# Letting the exponent vary: the diagonal correction of H₂⁺ in the 2pσᵤ state

## The fixed-exponent result

Use atomic units. Two protons A and B, each of mass $M$, are a distance $R$ apart, and $\mathbf n$ is the unit vector from B to A. For a real, normalised electronic function $\psi$, treated as an isolated state, the diagonal Born–Oppenheimer correction is

$$E_{\rm D}=\frac1{2M}\sum_{I=A,B}\int|\nabla_I\psi|^2\,d^3r ,$$

with the electron position held fixed in each nuclear derivative. Take the trial function

$$\psi=N(a\pm b),\qquad a=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_A},$$

where $r_A$ is the electron's distance from A and $b$ is the same orbital on B. The upper sign gives the g state; the lower gives the u state, our model of 2pσᵤ. With $w=\zeta R$, the overlap and normalisation are

$$S=e^{-w}\left(1+w+\tfrac13w^2\right),\qquad D=1\pm S,\qquad N=(2D)^{-1/2}.$$

A dot will denote $d/dw$.

**Assume that $\zeta$ does not depend on $R$.** Then

$$\nabla_A\psi=N\nabla_Aa+(\nabla_A\ln N)\,\psi .$$

Since $\langle\psi|\nabla_A\psi\rangle=0$ and $\int|\nabla_Aa|^2d^3r=\zeta^2$, its squared norm is $N^2\zeta^2-|\nabla_A\ln N|^2$. Nucleus B contributes equally, so $E_{\rm D}$ equals

$$E_0=\frac{\zeta^2}{M}\left[\frac1{2D}-\frac{\dot S^2}{4D^2}\right].\tag{1}$$

This tends to $1/(2M)$ at large $R$ for $\zeta=1$, and to $1/M$ for the g state at $R=0$ with $\zeta=2$. For the u state, $D=w^2/6-w^4/24+O(w^5)$, and

$$ME_0=\frac2{R^2}+\frac54\zeta^2+O(R).\tag{2}$$

> **Predict.** Which step fails if $\zeta$ is optimised afresh at each $R$?

## Dropping the assumption

The expression for $\nabla_A\psi$ fails: moving one nucleus now resizes both orbitals. With $\zeta'=d\zeta/dR$, the gradient $\nabla_A\psi$ gains $\zeta'\mathbf n\,\partial_\zeta\psi$, and $\nabla_B\psi$ gains the opposite vector. At fixed $\zeta$, $\mathbf n\cdot(\nabla_A-\nabla_B)=2\partial_R$, where $\partial_R$ stretches the bond about its midpoint. Squaring and adding gives $E_{\rm D}=E_0+\Delta E$, with $E_0$ evaluated at the local $\zeta(R)$ and

$$M\Delta E=2\zeta' C+\left(\frac{\zeta'}{\zeta}\right)^2G,\tag{3}$$

$$C=\langle\partial_R\psi|\partial_\zeta\psi\rangle,\qquad G=\zeta^2\langle\partial_\zeta\psi|\partial_\zeta\psi\rangle .$$

For $\phi=a\pm b$ and any two parameters $x,y$, differentiating the normalisation gives

$$\langle\partial_x\psi|\partial_y\psi\rangle=\frac{\langle\partial_x\phi|\partial_y\phi\rangle}{2D}-\frac{\partial_xD\,\partial_yD}{4D^2}.$$

In $C$, the one-centre terms vanish by parity about their nucleus. Each of the two two-centre integrals equals $\tfrac14\partial_R\partial_\zeta S$, because one orbital carries half of each derivative of $S$. Hence

$$C=\frac14\,\partial_R\partial_\zeta\ln D=\frac14\frac{d}{dw}\left(\frac{w\dot D}{D}\right).$$

In $G$, use $\zeta\partial_\zeta a=(\tfrac32-\zeta r_A)a$, whose squared norm is $3/4$. With $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$, the two-centre integral $K=\zeta^2\langle\partial_\zeta a|\partial_\zeta b\rangle$ is

$$K=\frac{w^3}{16}\int_1^\infty\! d\xi\int_{-1}^1\! d\eta\,(\xi^2-\eta^2)\left[(3-w\xi)^2-w^2\eta^2\right]e^{-w\xi}$$

$$=e^{-w}\left(\frac34+\frac{3w}4+\frac{w^2}{12}-\frac{w^3}6+\frac{w^4}{15}\right).$$

Therefore

$$G=\frac{\tfrac34\pm K}{D}-\frac{w^2\dot S^2}{4D^2}.$$

> **Predict.** For the u state, $D$ vanishes as $R\to0$. Do $C$ and $G$ diverge, as $E_0$ does?

They do not. Inserting the series for $D$ and $K=\tfrac34-\tfrac7{24}w^2+O(w^4)$ gives

$$C=-\frac w4+O(w^2),\qquad G=\frac34+O(w^2).$$

For a finite slope $\zeta'$, the term of (3) linear in $\zeta'$ thus vanishes at $R=0$, and the quadratic term remains.

## Finding the slope for the u state

Choose $\zeta$ to minimise the clamped-nucleus electronic energy. The required integrals are $\langle a|r_A^{-1}|a\rangle=\zeta$, $\langle a|r_B^{-1}|a\rangle=\zeta j$ and $\langle a|r_A^{-1}|b\rangle=\zeta k$, with

$$j=\frac{1-(1+w)e^{-2w}}{w},\qquad k=(1+w)e^{-w}.$$

Using $-\tfrac12\nabla^2a=(\zeta/r_A-\zeta^2/2)a$, the energy is $\zeta^2T+\zeta V$, where

$$T=\frac{1+S-2k}{2D}=\frac52-2w+O(w^2),$$

$$V=-\frac{1+j-2k}{D}=-2+O(w^2).$$

> **Predict.** Does the optimal exponent leave $R=0$ with zero slope? Look for a term linear in $w$.

The term $-2w$ in $T$ produces a nonzero slope. Setting the $\zeta$ derivative of the energy to zero at fixed $R$ gives the optimum in parametric form:

$$\zeta(w)=-\frac{V+w\dot V}{2T+w\dot T},\qquad R=\frac w\zeta,\qquad \zeta'=\frac{\zeta^2\dot\zeta}{\zeta-w\dot\zeta}.\tag{4}$$

For small $w$, $\zeta=2/(5-6w)+O(w^2)$. At $R=0$, therefore, $\zeta=2/5$ and $\zeta'/\zeta=12/25$.

## The size of the correction

Equation (3) now gives

$$\Delta E(R\to0)=\frac1M\cdot\frac34\left(\frac{12}{25}\right)^2=\frac{108}{625\,M}.$$

With the proton mass, $M$ = 1836.2, this corresponds to 20.7 cm⁻¹. Adding (2) at the optimal exponent,

$$ME_{\rm D}=\frac2{R^2}+\frac15+\frac{108}{625}+O(R).$$

> **Predict.** Is the new term small? Compare it with each of the other two.

It is 0.864 times the constant term of the fixed-exponent formula. It leaves the divergent term unchanged, so its relative size vanishes quadratically:

$$\frac{\Delta E}{E_0}=\frac{54}{625}R^2+O(R^3).$$

Equations (1), (3) and (4), evaluated without expansion, give the following values in atomic units.

| $w$ | $R$ | $\zeta$ | $\zeta'$ | $ME_0$ | $M\Delta E$ | $\Delta E/E_0$ (%) |
|---|---|---|---|---|---|---|
| 0.02 | 0.0488 | 0.410 | 0.199 | 839 | 0.175 | 0.0208 |
| 0.1 | 0.224 | 0.447 | 0.224 | 40.1 | 0.179 | 0.446 |
| 0.2 | 0.408 | 0.490 | 0.251 | 12.3 | 0.176 | 1.43 |
| 0.5 | 0.825 | 0.606 | 0.296 | 3.29 | 0.130 | 3.94 |

These values belong to the model used: an isolated state, two 1s orbitals and one energy-optimised exponent. Within it, inserting $\zeta(R)$ into (1) reproduces the divergence $2/(MR^2)$ but misses 46 % of the constant term of $E_{\rm D}$.

The plot below shows $M\Delta E$ and the two terms of (3) against $w$ for the u state, with $\zeta$ and $\zeta'$ taken from (4) at each point. As $R\to0$ the linear term vanishes and the quadratic term alone supplies the limit 0.173. At larger $w$ the quadratic term falls until the negative linear term outweighs it, so $\Delta E$ changes sign.

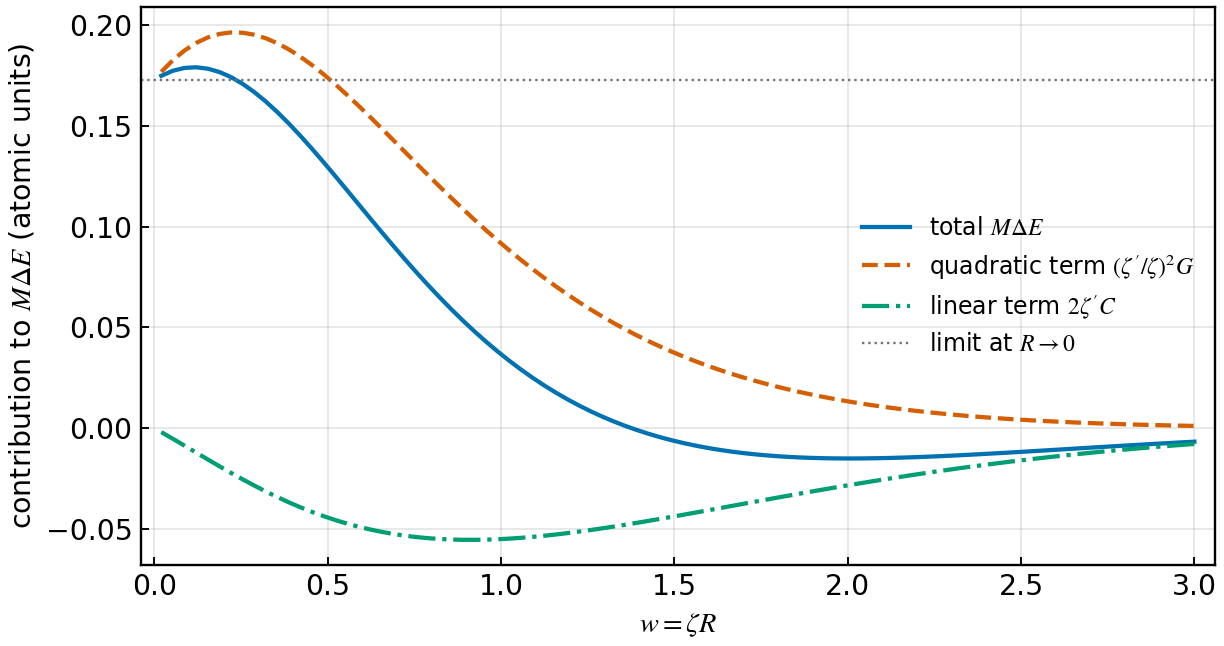

